# Exchange energy of a one-subband GaN channel: margin comments on the thickness correction

**The annotated line.** For an unpolarised gas in one subband with $k_F\ll b$, the exchange energy per electron is

$$\varepsilon_x=-\frac{e^2k_F}{3\pi^2\epsilon}+\frac{15\,e^2n_s}{64\,\epsilon\,b}\qquad\text{to first order in }1/b. \tag{1}$$

The comments below supply its premises, its factors and a bound on its error.

## Comment 1. What the symbols assume

The channel occupies $z>0$ and has in-plane area $\mathcal A$. All electrons share one bound state in $z$, the Fang–Howard state

$$\zeta(z)=\sqrt{\tfrac{b^3}{2}}\;z\,e^{-bz/2}\quad(z>0),\qquad \zeta(z)=0\quad(z\le 0),$$

where $b>0$ is a fixed parameter. It is normalised, because $\int_0^\infty z^2e^{-bz}dz=2/b^3$. The mean distance from the interface is $\langle z\rangle=(b^3/2)(6/b^4)=3/b$, so $1/b$ measures the thickness.

The one-electron states are $\mathcal A^{-1/2}e^{i\mathbf k\cdot\mathbf r}\zeta(z)\chi_\sigma$, with $\mathbf r$ in the plane and $\sigma$ one of two spin directions. There is one valley. At zero temperature the many-electron state is a Slater determinant in which both spins fill the disc $k<k_F$. Counting states gives

$$n_s=2\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{k_F^2}{2\pi}. \tag{2}$$

SI units are used and $e$ is the positive elementary charge. The permittivity $\epsilon=\epsilon_r\epsilon_0$ is the same everywhere and in every direction, so there are no image charges. Two electrons a distance $R$ apart have the energy $e^2/(4\pi\epsilon R)$. The limit $\mathcal A\to\infty$ is taken at fixed $n_s$ and $b$.

## Comment 2. Which part of the energy is called exchange

For a Slater determinant the Slater–Condon rules give the mean interaction energy

$$\langle V\rangle=\frac12\sum_{i,j}\big[\langle ij|V|ij\rangle-\langle ij|V|ji\rangle\big].$$

The second sum, with its minus sign, is the exchange energy $E_x$. The first sum is the direct energy and is not part of (1). Spin orthogonality removes every exchange term with unequal spins, so

$$E_x=-\frac12\sum_\sigma\sum_{k,k'<k_F}\langle\mathbf k\sigma,\mathbf k'\sigma|V|\mathbf k'\sigma,\mathbf k\sigma\rangle .$$

**The terms with $\mathbf k=\mathbf k'$.** These self-terms cancel between the two sums of $\langle V\rangle$, but each sum contains them. They contribute nothing to $\varepsilon_x$ in the limit of large area. To see this, use $R\ge\rho$, where $\rho$ is the in-plane separation. The integral of $1/\rho$ over any region of area $\mathcal A$ is at most its value for a disc of that area centred on the singular point, which is $2\pi\sqrt{\mathcal A/\pi}=2\sqrt{\pi\mathcal A}$. The self-term per electron is therefore bounded in magnitude by

$$\frac12\,\frac{e^2}{4\pi\epsilon}\,\frac{2\sqrt{\pi}}{\sqrt{\mathcal A}}\;\longrightarrow\;0 .$$

## Comment 3. Where $e^{-q|z-z'|}$ comes from

The exchange matrix element contains the phase $e^{-i(\mathbf k-\mathbf k')\cdot(\mathbf r-\mathbf r')}$. It therefore calls for the in-plane Fourier transform

$$G(q,Z)=\int d^2\rho\,\frac{e^{-i\mathbf q\cdot\boldsymbol\rho}}{\sqrt{\rho^2+Z^2}},\qquad q>0 .$$

Transforming $\nabla^2(1/R)=-4\pi\delta^3(\mathbf R)$ in the plane gives

$$\Big(\frac{\partial^2}{\partial Z^2}-q^2\Big)G=-4\pi\,\delta(Z).$$

The solution that decays on both sides is $G=Ce^{-q|Z|}$. Its slope jumps by $-2qC$ at $Z=0$, and the equation demands a jump of $-4\pi$. Hence $C=2\pi/q$.

With $\mathbf q=\mathbf k-\mathbf k'$, the matrix element is $v(q)/\mathcal A$, where

$$v(q)=\frac{e^2}{2\epsilon q}\,F(q),\qquad F(q)=\int_0^\infty\!\!dz\int_0^\infty\!\!dz'\,\zeta^2(z)\,\zeta^2(z')\,e^{-q|z-z'|}. \tag{3}$$

$F$ is the mean of $e^{-q|z-z'|}$ for two positions drawn independently from the density $\zeta^2$.

## Comment 4. The form factor without a double integral

Let $u=bz$, which has the density $p(u)=\tfrac12u^2e^{-u}$, and let $s=b|z-z'|$. Either electron may be the farther one, so the density of $s$ is

$$w(s)=2\int_0^\infty p(u)\,p(u+s)\,du=\frac{e^{-s}}2\int_0^\infty u^2(u+s)^2e^{-2u}\,du .$$

Expand the square and use $\int_0^\infty u^me^{-2u}du=m!/2^{m+1}$:

$$w(s)=\frac{e^{-s}}2\Big[\frac34+\frac{3s}4+\frac{s^2}4\Big]=\frac{e^{-s}}8\,(3+3s+s^2). \tag{4}$$

The moments follow from $\int_0^\infty s^me^{-s}ds=m!$:

$$\langle1\rangle=\frac{3+3+2}8=1,\qquad \langle s\rangle=\frac{3+6+6}8=\frac{15}8,\qquad \langle s^2\rangle=\frac{6+18+24}8=6 .$$

The number 15 in (1) thus comes from the mean separation of two electrons across the layer, $\langle|z-z'|\rangle=15/(8b)$.

With $x=q/b$, the closed form is

$$F=\int_0^\infty w(s)e^{-xs}ds=\frac18\Big[\frac3{1+x}+\frac3{(1+x)^2}+\frac2{(1+x)^3}\Big]=\frac{8+9x+3x^2}{8(1+x)^3}. \tag{5}$$

## Comment 5. Why the expansion may be cut after one term

For $y\ge0$ the inequality $0\le1-e^{-y}\le y$ holds. Integrating it from $0$ to $y$ gives

$$0\le e^{-y}-1+y\le\frac{y^2}2 .$$

Put $y=xs$ and average with the density $w$:

$$1-\frac{15}8\frac qb\;\le\;F(q)\;\le\;1-\frac{15}8\frac qb+3\,\frac{q^2}{b^2}. \tag{6}$$

This holds for every $q\ge0$. In the exchange sum both wavevectors lie in the Fermi disc, so $q\le2k_F$. The small parameter is therefore $k_F/b$, and no large-$q$ tail enters.

## Comment 6. From the double sum to an average over pairs

Each sum over $\mathbf k$ becomes $\mathcal A\int d^2k/(2\pi)^2$. The two spins cancel the factor $\tfrac12$, and division by $N=n_s\mathcal A$ gives

$$\varepsilon_x=-\frac1{n_s}\int_{k<k_F}\!\!\frac{d^2k}{(2\pi)^2}\int_{k'<k_F}\!\!\frac{d^2k'}{(2\pi)^2}\;v(|\mathbf k-\mathbf k'|).$$

Let $\langle\cdot\rangle_D$ be the average over two points drawn independently and uniformly from the disc. Each integral carries the weight $\pi k_F^2/(2\pi)^2=n_s/2$, so

$$\varepsilon_x=-\frac{n_s}4\,\langle v(q)\rangle_D . \tag{7}$$

## Comment 7. The distribution of $q$ in the Fermi disc

For a given $\mathbf q$, the allowed $\mathbf k$ fill the overlap of two discs of radius $k_F$ whose centres lie $q$ apart. Let $t=q/(2k_F)$, with $0\le t\le1$. The common chord is at distance $k_Ft$ from each centre. The segment beyond it is a sector of area $k_F^2\arccos t$ minus a triangle of area $k_F^2\,t\sqrt{1-t^2}$. The overlap consists of two such segments:

$$S(t)=2k_F^2\big[\arccos t-t\sqrt{1-t^2}\big].$$

The density of $t$ is $2\pi q\,S\,(dq/dt)/(\pi k_F^2)^2$. With $q=2k_Ft$ this is

$$P(t)=\frac{16}\pi\,t\,\big[\arccos t-t\sqrt{1-t^2}\big]. \tag{8}$$

Its moments are

$$\langle t^{m-1}\rangle_D=\frac{16}\pi\,(I_m-J_m),\qquad I_m=\int_0^1t^m\arccos t\,dt,\qquad J_m=\int_0^1t^{m+1}\sqrt{1-t^2}\,dt .$$

Integration by parts, whose boundary terms vanish, gives $I_m=\frac1{m+1}\int_0^1t^{m+1}(1-t^2)^{-1/2}dt$. The substitution $t=\sin\theta$ then makes all the integrals elementary:

| $m$ | $I_m$ | $J_m$ | moment |
|---|---|---|---|
| 0 | $1$ | $1/3$ | $\langle1/t\rangle_D=32/(3\pi)$ |
| 1 | $\pi/8$ | $\pi/16$ | $\langle1\rangle_D=1$ |
| 2 | $2/9$ | $2/15$ | $\langle t\rangle_D=64/(45\pi)$ |

The middle row confirms the normalisation. In terms of $q=2k_Ft$,

$$\Big\langle\frac1q\Big\rangle_D=\frac{16}{3\pi k_F},\qquad \langle q\rangle_D=\frac{128\,k_F}{45\pi}. \tag{9}$$

## Comment 8. Assembling the two terms

Insert the linear part of $F$ from (6) into (3):

$$v(q)\simeq\frac{e^2}{2\epsilon q}-\frac{15\,e^2}{16\,\epsilon\,b}. \tag{10}$$

The factor $q$ of the correction cancels the $1/q$ of the Coulomb interaction, so the second term needs no average. The first term, with (7), (9) and $n_s=k_F^2/2\pi$, gives

$$-\frac{n_s}4\,\frac{e^2}{2\epsilon}\,\frac{16}{3\pi k_F}=-\frac{2e^2n_s}{3\pi\epsilon k_F}=-\frac{e^2k_F}{3\pi^2\epsilon}.$$

The second term gives

$$-\frac{n_s}4\Big(-\frac{15e^2}{16\epsilon b}\Big)=+\frac{15\,e^2n_s}{64\,\epsilon\,b}.$$

Their sum is (1). Taking out the sheet value and using (2) again shows the expansion parameter:

$$\varepsilon_x=-\frac{e^2k_F}{3\pi^2\epsilon}\Big[1-\frac{45\pi}{128}\,\frac{k_F}b+\dots\Big]. \tag{11}$$

The correction is positive because $F<1$ for $q>0$: spreading the charge across the layer weakens the repulsion, and with it the energy that exchange saves.

## Comment 9. How far the first-order line can be wrong

By the lower bound in (6), the true $v(q)$ is never below the right-hand side of (10). Since (7) carries a minus sign, the energy with the full form factor is never above (1). The upper bound in (6) limits the difference. With $\varepsilon_x^{(1)}$ for the right-hand side of (1),

$$\varepsilon_x^{(1)}-\Delta\;\le\;\varepsilon_x\;\le\;\varepsilon_x^{(1)},\qquad \Delta=\frac{n_s}4\,\frac{3e^2}{2\epsilon b^2}\,\langle q\rangle_D=\frac{16}{15\pi}\,\frac{e^2n_sk_F}{\epsilon b^2}. \tag{12}$$

Divided by the magnitude of the sheet value, $\Delta$ equals $\tfrac85(k_F/b)^2$. This is of second order in $k_F/b$, which proves that (1) is complete to first order.

## Comment 10. A check on the factor 1/4 through the Pauli principle

A term of $v(q)$ that does not depend on $q$ is a contact interaction $g\,\delta^2(\boldsymbol\rho)$ in the plane. Here $g=-15e^2/(16\epsilon b)$.

- Its direct energy per electron is $gn_s/2$, since each electron meets the full density and each pair is counted once.
- Its exchange energy per electron is $-gn_s/4$, by (7).
- The sum is $gn_s/4$.

The same sum follows from a different argument. In a Slater determinant two electrons of equal spin have zero probability density at equal in-plane position, because they share the same $\zeta$. A contact term thus acts between opposite spins alone. Each electron meets the density $n_s/2$ of the other spin, and counting pairs once gives $gn_s/4$. The two results agree, which fixes both the factor and the sign of the correction.

## Comment 11. What the correction does to the one-electron levels

The exchange energy of a level $\mathbf k$ is

$$\Sigma_x(\mathbf k)=-\int_{k'<k_F}\frac{d^2k'}{(2\pi)^2}\,v(|\mathbf k-\mathbf k'|).$$

The contact term of (10) adds $-gn_s/2=15e^2n_s/(32\epsilon b)$ to it, for every $\mathbf k$. To first order in $1/b$, the thickness therefore shifts all levels of the subband equally and leaves the slope $d\Sigma_x/dk$ at its sheet value. The energy per electron is half the mean of $\Sigma_x$ over the filled levels, because each pair appears in two levels. Half the shift is $15e^2n_s/(64\epsilon b)$, again the correction in (1).

## Comment 12. Numbers for a GaN channel

Take a model channel with $n_s=$ 10¹² cm$^{-2}$. Its permittivity uses the static dielectric constant of wurtzite GaN parallel to $c$, $\epsilon_r=$ 10.4 (compiled value, Ioffe Institute), for all directions and for the whole space. The Fang–Howard parameter is an assumed $b=$ 1 nm$^{-1}$, which puts the mean distance from the interface at 3 nm. The energies below are results of this model.

Equation (2) gives $k_F=$ 0.251 nm$^{-1}$, hence $k_F/b=$ 0.251. To test the first-order line, the full form factor (5) is put into (7) and integrated numerically with (8):

$$\varepsilon_x=-\frac{e^2n_s}{\pi\epsilon k_F}\int_0^1\big[\arccos t-t\sqrt{1-t^2}\big]\,F(2k_Ft)\,dt .$$

| Quantity | Energy per electron (meV) |
|---|---|
| sheet value, $-e^2k_F/(3\pi^2\epsilon)$ | −14.7 |
| first thickness correction, $15e^2n_s/(64\epsilon b)$ | 4.08 |
| first-order result (1) | −10.7 |
| error bound $\Delta$ from (12) | 1.48 |
| full form factor | −11.7 |

The correction amounts to 27.7 % of the magnitude of the sheet value. The energy with the full form factor lies below the first-order result by 1.06 meV, which is within the bound $\Delta$. At this density and this assumed $b$, the first-order exchange energy is −10.7 meV per electron.

The two-sided bound (12) is plotted here against the density $n_s$, together with the sheet value and the energy from the full form factor, at fixed $b=$ 1 nm$^{-1}$ and $\epsilon_r=$ 10.4. The full result stays between the first-order line and the lower bound. Its distance from the first-order line grows with density, as $k_F/b$ increases.

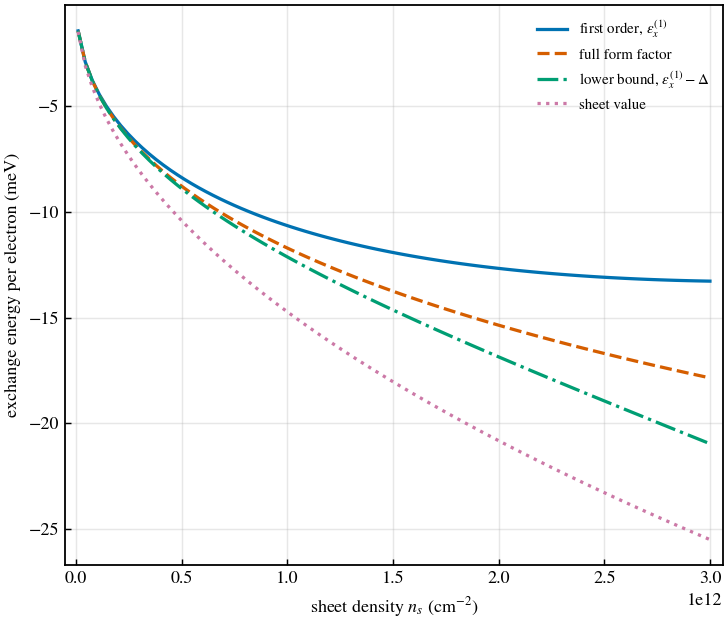

